# Worked problem: the narrowest packet of a positive-energy electron

## Problem

A free electron has rest energy $mc^2$ = 0.5110 MeV and reduced Compton wavelength $\hbar/mc$ = 386.2 fm. At a given instant it is described by a normalised Dirac spinor $\psi(\mathbf r)$, with Fourier transform $\phi(\mathbf p)$, built from positive-energy eigenstates of $H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2$. The means of $\mathbf r$ and $\mathbf p$ vanish, and the widths

$$\Delta r^2=\int r^2\,\psi^\dagger\psi\,d^3r,\qquad \Delta p^2=\int p^2\,\phi^\dagger\phi\,d^3p$$

are finite. Let $g$ be the infimum of $\Delta r\,\Delta p/\hbar$ over all such states with a given $\Delta p$, so that

$$\Delta r\,\Delta p\ge g\hbar .$$

**(a)** Reduce the determination of $g$ to a radial problem in momentum space.

**(b)** Show that $g$ rises from $3/2$ for $\Delta p\ll mc$ to $g_\infty=1+\sqrt5/2$ for $\Delta p\gg mc$.

**(c)** For an ultrarelativistic packet with $\Delta p$ = 100 $mc$, enclose $g$ and the smallest width $\Delta r_{\min}=g\hbar/\Delta p$ between a lower and an upper bound.

**(d)** Can a positive-energy packet with this $\Delta p$ have $\Delta r$ = 7 fm?

## Solution

### (a) The radial problem

We use the Dirac representation, in which $\beta$ has the diagonal blocks $1$ and $-1$, and $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ as off-diagonal blocks. With $E=\sqrt{m^2c^4+c^2p^2}$, define an angle $\theta$ by

$$\tan\theta=\frac{p}{mc},\qquad C\equiv\cos\theta=\frac{mc^2}{E}.$$

Then $H=E(\sin\theta\,\boldsymbol\alpha\cdot\hat{\mathbf p}+\cos\theta\,\beta)$. An eigenvector with eigenvalue $+E$ has the upper component $\cos(\theta/2)\,\chi$ and the lower component $\sin(\theta/2)\,\boldsymbol\sigma\cdot\hat{\mathbf p}\,\chi$, where $\chi$ is an arbitrary two-spinor.

Expand $\chi(\mathbf p)$ in the orthonormal spinor harmonics $\Omega_{\kappa\mu}(\hat{\mathbf p})$, with $\kappa=\pm1,\pm2,\dots$ and magnetic quantum number $\mu$. Their orbital quantum number obeys $l(l+1)=\kappa(\kappa+1)$, and their phases are fixed by $\boldsymbol\sigma\cdot\hat{\mathbf p}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}$. The general positive-energy state is

$$\phi(\mathbf p)=\sum_{\kappa\mu}f_{\kappa\mu}(p)\begin{pmatrix}\cos(\theta/2)\,\Omega_{\kappa\mu}\\ -\sin(\theta/2)\,\Omega_{-\kappa\mu}\end{pmatrix}.$$

Since $\mathbf r=i\hbar\nabla_p$, we have $\Delta r^2=\hbar^2\int|\nabla_p\phi|^2d^3p$, and the orthogonality of the harmonics removes all cross terms between channels. Let a prime denote $d/dp$. In one channel the radial derivatives of the two components contribute $|f'|^2+\theta'^2|f|^2/4$, where $p\theta'=\sin\theta\cos\theta$. The angular derivatives contribute $|f|^2/p^2$ times

$$\kappa(\kappa+1)\cos^2\frac\theta2+\kappa(\kappa-1)\sin^2\frac\theta2=\kappa^2+\kappa C .$$

Therefore

$$\frac{\Delta r^2}{\hbar^2}=\sum_{\kappa\mu}\int_0^\infty\left[|f_{\kappa\mu}'|^2+\frac{\kappa^2+\kappa C+\tfrac14C^2(1-C^2)}{p^2}\,|f_{\kappa\mu}|^2\right]p^2dp .$$

Now $\kappa^2+\kappa C\ge|\kappa|(|\kappa|-C)\ge1-C$, with equality for $\kappa=-1$. Given any state, place the real function $f=(\sum|f_{\kappa\mu}|^2)^{1/2}$ in a single channel with $\kappa=-1$. This leaves $\Delta p$ unchanged and does not increase $\Delta r$, because $f'^2\le\sum|f'_{\kappa\mu}|^2$ by the Cauchy–Schwarz inequality. The new state has definite parity, so its means vanish. It therefore suffices to minimise

$$\frac{\Delta r^2}{\hbar^2}=\int_0^\infty f'^2p^2dp+\left\langle\frac{v}{p^2}\right\rangle,\qquad v=1-C+\tfrac14C^2(1-C^2), \tag{1}$$

at fixed $\langle p^2\rangle=\Delta p^2$. Here $\langle A\rangle=\int_0^\infty A f^2p^2dp$ and $\langle1\rangle=1$.

### (b) The range of the bound

**Monotonicity.** The derivative $dv/dC=-1+C/2-C^3$ is negative for $0\le C\le1$. Hence $v$ rises from $0$ at $p=0$ to $1$ as $p\to\infty$. Stretch a given $f$ to larger momenta, keeping it normalised. The product of $\Delta p^2$ with the first term of (1) is unchanged, while its product with the second term grows, because $v$ is sampled at larger $p$. Thus $g$ is a nondecreasing function of $\Delta p$.

**A family of lower bounds.** For a real function $w(p)$, expand $\int(f'+wf)^2p^2dp\ge0$ and integrate the cross term by parts. The boundary term $p^2wf^2$ vanishes for states of finite widths and the functions $w$ used below. With (1) this gives

$$\frac{\Delta r^2}{\hbar^2}\ge\left\langle w'+\frac{2w}{p}-w^2+\frac{v}{p^2}\right\rangle, \tag{2}$$

with equality when $f'=-wf$. Choose $w=\lambda p-\tau(p)/p$, where $\tau$ is dimensionless and the constant $\lambda$ is an inverse squared momentum. Then

$$\frac{\Delta r^2}{\hbar^2}\ge\lambda\left(3+2\langle\tau\rangle\right)-\lambda^2\Delta p^2+\left\langle\frac{v-\tau^2-\tau-p\tau'}{p^2}\right\rangle .$$

The first two terms are largest at $\lambda=(3/2+\langle\tau\rangle)/\Delta p^2$. Consequently

$$\frac{\Delta r\,\Delta p}{\hbar}\ge\frac32+\langle\tau\rangle\qquad\text{if}\quad\tau^2+\tau+p\tau'\le v\ \text{ for all }p. \tag{3}$$

**Small momenta.** The choice $\tau=0$ gives $g\ge3/2$. For a Gaussian $f$, the first term of (1) equals $9/(4\Delta p^2)$, and the second is limited by

$$\frac{v}{p^2}=\frac{1}{m^2c^2}\left(\frac{C^2}{1+C}+\frac{C^4}{4}\right)\le\frac{3}{4m^2c^2}.$$

So $9/4\le g^2\le9/4+\tfrac34(\Delta p/mc)^2$, and $g\to3/2$ as $\Delta p/mc\to0$.

**Large momenta.** First replace $v$ by its limit $1$, so that the restriction to positive energy adds $\hbar^2/p^2$ to the radial operator for $r^2$. The condition in (3) becomes an equality for the constant $\tau=s$ with

$$s(s+1)=1,\qquad s=\frac{\sqrt5-1}{2},\qquad \frac32+s=g_\infty .$$

The equation $f'=-wf$ then has the solution

$$f_\infty\propto p^s e^{-\lambda p^2/2},\qquad \langle p^2\rangle=\frac{g_\infty}{\lambda}.$$

This is the nodeless ground state of a momentum-space oscillator with the added term $1/p^2$:

$$\left(-\frac{d^2}{dp^2}-\frac2p\frac{d}{dp}+\frac1{p^2}+\lambda^2p^2\right)f_\infty=2\lambda g_\infty f_\infty .$$

With $\lambda=g_\infty/\Delta p^2$ it satisfies

$$\int_0^\infty f_\infty'^2\,p^2dp+\left\langle\frac1{p^2}\right\rangle=\frac{g_\infty^2}{\Delta p^2}. \tag{4}$$

At finite mass $v\le1$, so using $f_\infty$ as a trial function in (1) proves $g\le g_\infty$.

For a lower bound at finite mass take $\tau=s-C$. Since $pC'=-C(1-C^2)$,

$$v-\tau^2-\tau-p\tau'=C\left[\sqrt5-2-\tfrac14C(1-C)(3-C)\right].$$

The bracket is positive, because $C(1-C)\le1/4$ and $3-C\le3$ keep the subtracted term below $3/16<\sqrt5-2$. Hence (3) applies and gives $\Delta r\,\Delta p/\hbar\ge g_\infty-\langle C\rangle$.

To bound $\langle C\rangle$, insert the constant $w=\langle1/p\rangle$ in (2). Since $v\ge0$, the result is $\langle1/p\rangle\le\Delta r/\hbar$. Together with $C\le mc/p$ this yields $\langle C\rangle\le mc\,\Delta r/\hbar$, and so

$$\Delta r\,(\Delta p+mc)\ge g_\infty\hbar,\qquad\text{hence}\qquad \frac{g_\infty}{1+mc/\Delta p}\le g\le g_\infty . \tag{5}$$

As $\Delta p/mc\to\infty$ the two bounds meet, and $g$ tends to $g_\infty$ = 2.118.

### (c) The ultrarelativistic packet

The given momentum width is $\Delta p$ = 51.10 MeV/$c$. It sets the length scale

$\hbar/\Delta p$ = (386.2 fm)/100 = 3.862 fm.

By (5), $g$ is at least $g_-=g_\infty/(1+mc/\Delta p)$ = 2.097.

For the upper bound we evaluate (1) with $f_\infty$ and the full function $v$, and call the resulting uncertainty product $g_+\hbar$. In the dimensionless variable $x=\sqrt\lambda\,p$ the normalised weight is $2x^{2s+2}e^{-x^2}dx/\Gamma(g_\infty)$. Subtracting $\langle(1-v)/p^2\rangle$ from (4) and multiplying by $\Delta p^2$ gives

$$g_+^2=g_\infty^2-\frac{2g_\infty}{\Gamma(g_\infty)}\,J,\qquad J=\int_0^\infty x^{2s}e^{-x^2}\left[C-\tfrac14C^2(1-C^2)\right]dx,$$

where

$$C=\left[1+\frac{x^2}{g_\infty}\left(\frac{\Delta p}{mc}\right)^2\right]^{-1/2}.$$

Numerical quadrature gives $J$ = 0.01035. With $\Gamma(g_\infty)$ = 1.0558 we obtain $g_+$ = 2.108. Each product is converted into a width by multiplication with $\hbar/\Delta p$:

| Case | $\Delta r\,\Delta p/\hbar$ | $\Delta r$ (fm) |
|---|---|---|
| Nonrelativistic value | $3/2$ | 5.792 |
| Lower bound $g_-$ | 2.097 | 8.098 |
| Trial state $g_+$ | 2.108 | 8.141 |
| Limit $g_\infty$ | 2.118 | 8.179 |

The result is

**2.097 ≤ $g$ ≤ 2.108, and 8.098 fm ≤ $\Delta r_{\min}$ ≤ 8.141 fm.**

At this momentum width $g$ lies below its limit $g_\infty$ by between 0.46 % and 0.99 %. The trial state has a width of 0.0211 $\hbar/mc$, so a packet of purely positive energy can have a root-mean-square radius far below the reduced Compton wavelength.

The gap between the upper and lower bounds on $g$, plotted against $\Delta p/mc$, closes at both ends: at $3/2$ for small momentum widths and at $g_\infty$ for large ones. The upper curve is the smaller of $g_+$ and the Gaussian bound $[9/4+\tfrac34(\Delta p/mc)^2]^{1/2}$, and the lower curve is the larger of $3/2$ and $g_-$. The enclosure is loosest near $\Delta p$ = 2.4 $mc$, where $g_-$ passes $3/2$, and is already tight for our packet with $\Delta p$ = 100 $mc$.

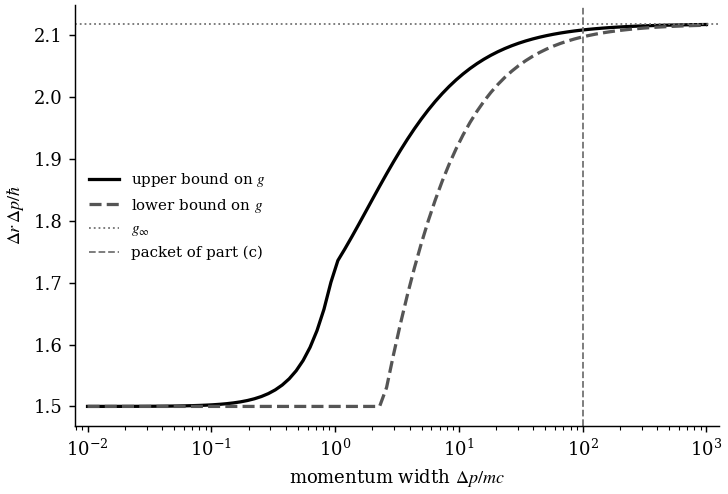

### (d) The proposed packet

The proposed widths give

$\Delta r\,\Delta p/\hbar$ = (7 fm)/(3.862 fm) = 1.81.

This exceeds $3/2$ but is smaller than $g_-$ = 2.097, so no positive-energy state has these widths. A Dirac spinor with zero means, $\Delta p$ = 100 $mc$ and $\Delta r$ = 7 fm must contain negative-energy components.